**Exercise**

Two electrons in H$_2$ are described by the product $F=a(1)\,b(2)$, with electron 1 spin-up and electron 2 spin-down. The orbitals are $a\propto A+\lambda B$ and $b\propto B+\lambda A$, where $A$ and $B$ are fixed hydrogen 1s functions on the two nuclei. Adding the spin-swapped partner $b(1)\,a(2)$ removes the triplet part of $F$ and leaves a pure singlet. The one setting is $\lambda$, and there are three ways to choose it:

- **Recipe 1:** minimize the energy of $F$ alone (UHF), then add the partner ("projected UHF").
- **Recipe 2:** set $\lambda=0$ and add the partner, with no optimization.
- **Recipe 3:** add the partner, then minimize the energy of the sum (Coulson–Fischer).

Recipe 3 gives the lowest energy possible with $A$ and $B$, though not the exact energy of H$_2$. It is the zero of the energy scale below.

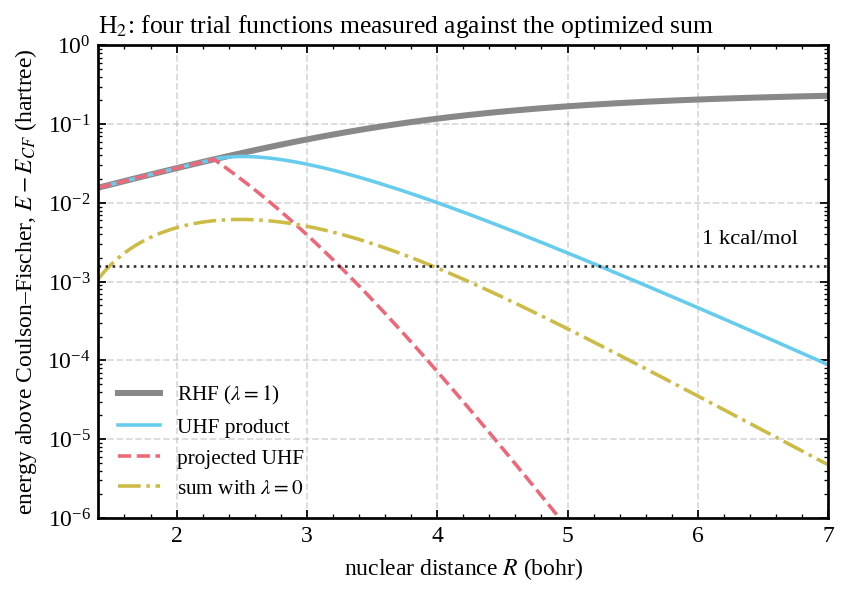

**(a)** At $R=2$ bohr, how much energy does adding the partner gain in recipe 1? How much more would recipe 3 gain? Over what range of the distances drawn is recipe 2 better than recipe 1?

**(b)** Let $\varepsilon_U$ be the excess energy of the UHF product and $\varepsilon_P$ that of projected UHF. Between $R=4$ bohr and the point where the projected curve leaves the frame, describe their relation by $\varepsilon_P\propto\varepsilon_U^{\,n}$. Find $n$.

**(c)** Let $p=\langle a|b\rangle$. The triplet weight of $F$ is $w=(1-p^2)/2$, and

$$E[F]=(1-w)\,E_S(p)+w\,E_T ,$$

where $E_S$ is the energy of the sum and the triplet energy $E_T$ does not depend on $p$. Explain the value of $n$ for weakly overlapping orbitals.

**(d)** Estimate $\varepsilon_P$ at 6 bohr, far below the frame.

**Solution**

**(a)** At 2 bohr the salmon dashes lie on the blue curve, so the partner gains nothing. Both also lie on the grey RHF curve: minimizing the energy of $F$ has given $\lambda=1$, hence $a=b$, and the partner is identical to the product. There is no triplet to remove.

The common height of these curves is what recipe 3 would still gain, about 0.028 hartree. That is more than seventeen times the dotted 1 kcal/mol line. The same two operations, adding and minimizing, give very different results when their order is reversed.

Recipe 2 is better from the left edge of the plot to the crossing of the yellow and salmon curves, just short of 3 bohr. In this range a fixed $\lambda=0$ serves the singlet better than a value carefully optimized for another function. Beyond the crossing, the UHF value is the better choice.

**(b)** At 4 bohr, the blue curve reads $1.0\times10^{-2}$ and the salmon curve about $7\times10^{-5}$ hartree. Where the salmon curve reaches the lower edge, at $10^{-6}$, the blue curve directly above it reads about $2.6\times10^{-3}$. Therefore

$$n\approx\frac{\log_{10}(7\times10^{-5}/10^{-6})}{\log_{10}(1.0\times10^{-2}/2.6\times10^{-3})}
=\frac{1.85}{0.585}\approx3.2 .$$

Within reading accuracy, the projected error follows the cube of the unprojected one.

**(c)** Write $\Delta=E_T-E_S$. Since $dw/dp=-p$, the UHF condition $dE[F]/dp=0$ becomes

$$(1-w)\,E_S'(p)=p\,\Delta .$$

For weak overlap $w\approx\tfrac12$, so $E_S'\approx2p\Delta$. UHF therefore stops where the singlet energy still has a slope. Near its minimum at $p_0$, the singlet energy obeys $E_S'\approx\kappa(p-p_0)$, with curvature $\kappa$. The orbital overlap is thus too large by

$$p-p_0\approx\frac{2p\Delta}{\kappa},$$

and the energy excess left after projection is

$$\varepsilon_P\approx\tfrac12\kappa(p-p_0)^2\approx\frac{2p^2\Delta^2}{\kappa}.$$

Before projection, the error is mainly the triplet admixture itself, $\varepsilon_U\approx w\Delta\approx\Delta/2$.

The curvature $\kappa$ stays finite as the atoms separate, because changing $p$ changes the ionic part of the function, and putting both electrons on one atom remains costly. Two powers of $\Delta$ are therefore explicit in $\varepsilon_P$. The third is hidden in $p^2$: the overlap $p$ is of first order in the coupling between the atoms, while the singlet–triplet gap is of second order. Calculated values for this model, with the 1s functions expanded in Gaussians, support this. From 4 to 6 bohr, $p^2$ falls by a factor of about 22 and $\Delta$ by about 23. Hence

$$\varepsilon_P\propto p^2\Delta^2\propto\Delta^3\propto\varepsilon_U^3 .$$

The proportionality of $p^2$ and $\Delta$ is approximate, so the cube is a working rule for this range of distances and not an exact law.

In terms of the setting, the triplet pulls $\lambda$ away from its best singlet value with a force proportional to $p\Delta$. Both factors fade as the bond stretches, and the energy responds only to the square of the displacement.

**(d)** At 6 bohr the blue curve reads about $5\times10^{-4}$ hartree. Starting from the point where the salmon curve leaves the frame,

$$\varepsilon_P\approx10^{-6}\left(\frac{5\times10^{-4}}{2.6\times10^{-3}}\right)^3\approx7\times10^{-9}\ \text{hartree}.$$

Reoptimizing $\lambda$ after adding the partner is pointless here. At 2 bohr, it was the step that supplied the entire gain.